Dear colleague,

The depth that your glancing beam probes in a thick metal film follows from one complex square root. I set it out as a problem with its solution, so that you can put in your own angles.

## Problem

A monochromatic X-ray plane wave of photon energy 8.05 keV falls from vacuum on a flat, uniform, non-magnetic metal film. The glancing angle $\theta$ is measured from the surface. The electric field is perpendicular to the plane of incidence. The film is thick enough to be treated as a half-space, so no wave returns from its back.

The film is a model metal with refractive index $n = 1-\delta+i\beta$. Its optical constants are assumed: $\delta$ = 2.5 × 10⁻⁵ and $\beta$ = 5 × 10⁻⁷. All depths below are therefore the model's.

The penetration depth $\Lambda$ is the distance, perpendicular to the surface, over which $|E|^2$ falls to $1/e$ of its value just inside the film.

1. Find $\Lambda$ at 0.20°, at the critical angle $\theta_c=\sqrt{2\delta}$, at 0.60°, and in the limit $\theta\to0$.
2. Which angle gives $\Lambda$ = 5 nm, and what depths result if that angle is off by 0.01° either way?
3. A dilute contaminant leaves $n$ unchanged, and each of its atoms is excited at a rate proportional to $|E|^2$. How strongly is an atom 10 nm deep excited, relative to one just inside the surface, at 0.20° and at 0.60°?

## Solution

### The formula

Let $x$ run along the surface and $z$ into the film, and let the time factor be $e^{-i\omega t}$. With this sign, $\beta>0$ means absorption. The vacuum wavenumber is $k=2\pi/\lambda$.

The field in the film obeys $\nabla^2E+n^2k^2E=0$. Continuity along the surface fixes the $x$-dependence as $e^{ikx\cos\theta}$, so

$$E\propto e^{ikx\cos\theta}\,e^{ikqz},\qquad q^2=n^2-\cos^2\theta .$$

Inserting $n$ gives

$$q^2=\sin^2\theta-2\delta+2i\beta+(\delta-i\beta)^2 .$$

For small $\theta^2$, $\delta$ and $\beta$, I keep the terms of first order in these three quantities:

$$q^2=\theta^2-2\delta+2i\beta,\qquad \theta\text{ in radians}.$$

Now write $q=A+iB$, with $B>0$ so that the wave decays into the film. The real part, the imaginary part and the modulus of $q^2$ give

$$A^2-B^2=\theta^2-2\delta,\qquad AB=\beta,$$

$$A^2+B^2=\sqrt{(\theta^2-2\delta)^2+4\beta^2}.$$

Subtracting the first relation from the third yields

$$2B^2=\sqrt{(\theta^2-2\delta)^2+4\beta^2}-(\theta^2-2\delta).$$

Since $|E|^2\propto e^{-2kBz}$, the depth is

$$\boxed{\Lambda=\frac{1}{2kB}=\frac{\lambda}{4\pi B}}$$

Here $B$ is a pure number, so $\Lambda$ carries the unit of $\lambda$.

### Part 1: depths at the four angles

The wavelength is $\lambda=hc/E_{\rm ph}$ = 0.1540 nm, where $E_{\rm ph}$ is the photon energy. The critical angle is 7.07 mrad, or 0.405°.

Take 0.20° in full. In radians, $\theta$ = 0.003491, which gives $\theta^2-2\delta$ = −3.782 × 10⁻⁵. The formula then gives $B$ = 0.006150, and

$\Lambda$ = (0.1540 nm) / (4π × 0.006150) = 1.99 nm.

At the critical angle the bracket $\theta^2-2\delta$ vanishes, so $B=\sqrt\beta$. At zero angle, $B^2=\delta+\sqrt{\delta^2+\beta^2}$. The results are:

| Glancing angle | $B$ | $\Lambda$ (nm) |
|---|---|---|
| limit $\theta\to0$ | 0.00707 | 1.73 |
| 0.20° | 0.00615 | 1.99 |
| $\theta_c$ | 7.07 × 10⁻⁴ | 17.3 |
| 0.60° | 6.47 × 10⁻⁵ | 189 |

Two limits explain the ends of the table.

**Towards zero angle.** For weak absorption, $\beta\ll\delta$, the zero-angle value of $B$ tends to $\sqrt{2\delta}$, and

$$\Lambda\to\frac{\lambda}{4\pi\sqrt{2\delta}} .$$

This gives 1.73 nm, which exceeds the full zero-angle result by a fraction of 5.0 × 10⁻⁵. The limit does not contain $\beta$: the field decays with depth even when the film absorbs nothing.

**Above the critical angle.** Using $B=\beta/A$, the depth can also be written

$$\Lambda=\frac{\lambda}{4\pi\beta}\,A .$$

When $\theta^2-2\delta\gg\beta$, $A$ tends to $\sqrt{\theta^2-2\delta}$. The prefactor is the attenuation length of the intensity along a straight path in the metal, here 24.5 µm. At 0.60° this limiting form gives 189 nm. Absorption now sets the depth, and the factor $A$ shortens it because the refracted ray runs at a shallow angle.

The glancing angle $\theta$ is varied in the plot of $\Lambda$ from the boxed formula, with the photon energy fixed at 8.05 keV and $\delta$ at 2.5 × 10⁻⁵, for the film's $\beta$ = 5 × 10⁻⁷ and for a more strongly absorbing film with $\beta$ = 5.00 × 10⁻⁶. Well below $\theta_c$ the two curves nearly coincide. Around $\theta_c$ the depth rises steeply and the curves separate, and above it the stronger absorption gives a much smaller depth.

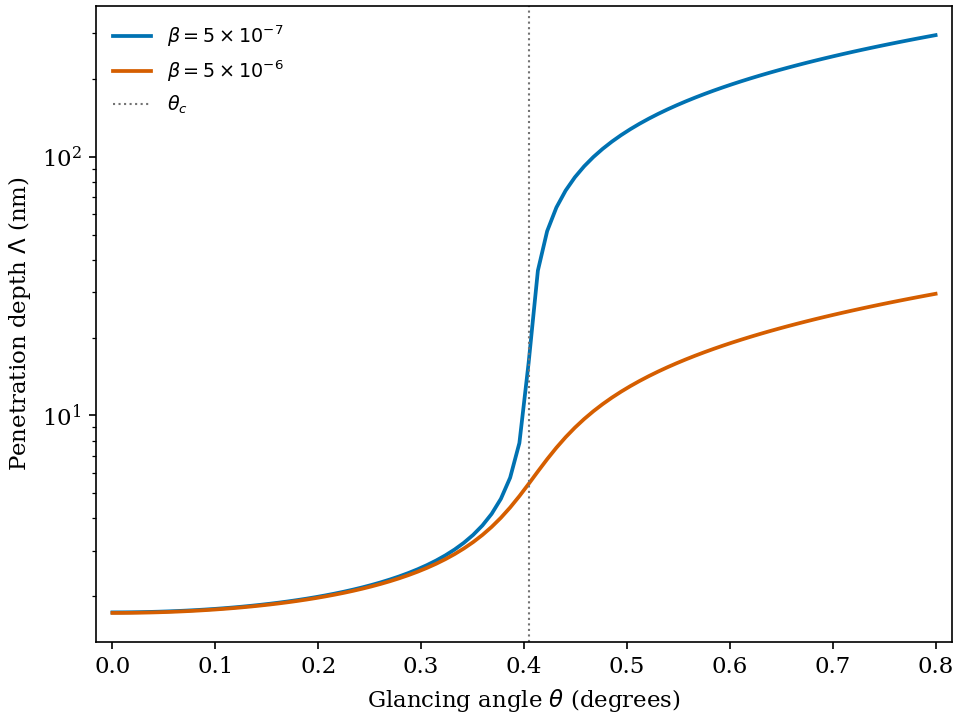

### Part 2: the angle for a chosen depth

Here the formula can be inverted directly. The wanted depth fixes $B=\lambda/(4\pi\Lambda)$ = 0.002451. Putting $A=\beta/B$ into $A^2-B^2=\theta^2-2\delta$ gives

$$\theta^2=2\delta+\frac{\beta^2}{B^2}-B^2 .$$

The right side falls as $B$ rises, so $\Lambda$ grows steadily with $\theta$. Each depth above the zero-angle value therefore belongs to one angle, within the small-angle premise. For 5 nm,

$\theta$ = 6.636 mrad = 0.380°.

Putting the shifted angles back into the boxed formula gives:

- 0.01° too low: $\Lambda$ = 4.26 nm
- 0.01° too high: $\Lambda$ = 6.38 nm

The error is lopsided: setting the angle too high changes the depth more than setting it too low by the same amount.

### Part 3: excitation of a buried atom

The excitation relative to an atom just inside the surface is $e^{-z/\Lambda}$. At $z$ = 10 nm it is

- 0.00662 at 0.20°
- 0.949 at 0.60°

At the lower angle the signal favours atoms near the surface. At the higher angle the two atoms count almost equally.

### Check of the small-angle step

I repeated the four depths of the table and the 5 nm case with the full expression $q^2=n^2-\cos^2\theta$. The largest relative change among the five depths is 9.2 × 10⁻⁵. For these data the first-order form of $q^2$ therefore leaves the answers intact at the precision of the table.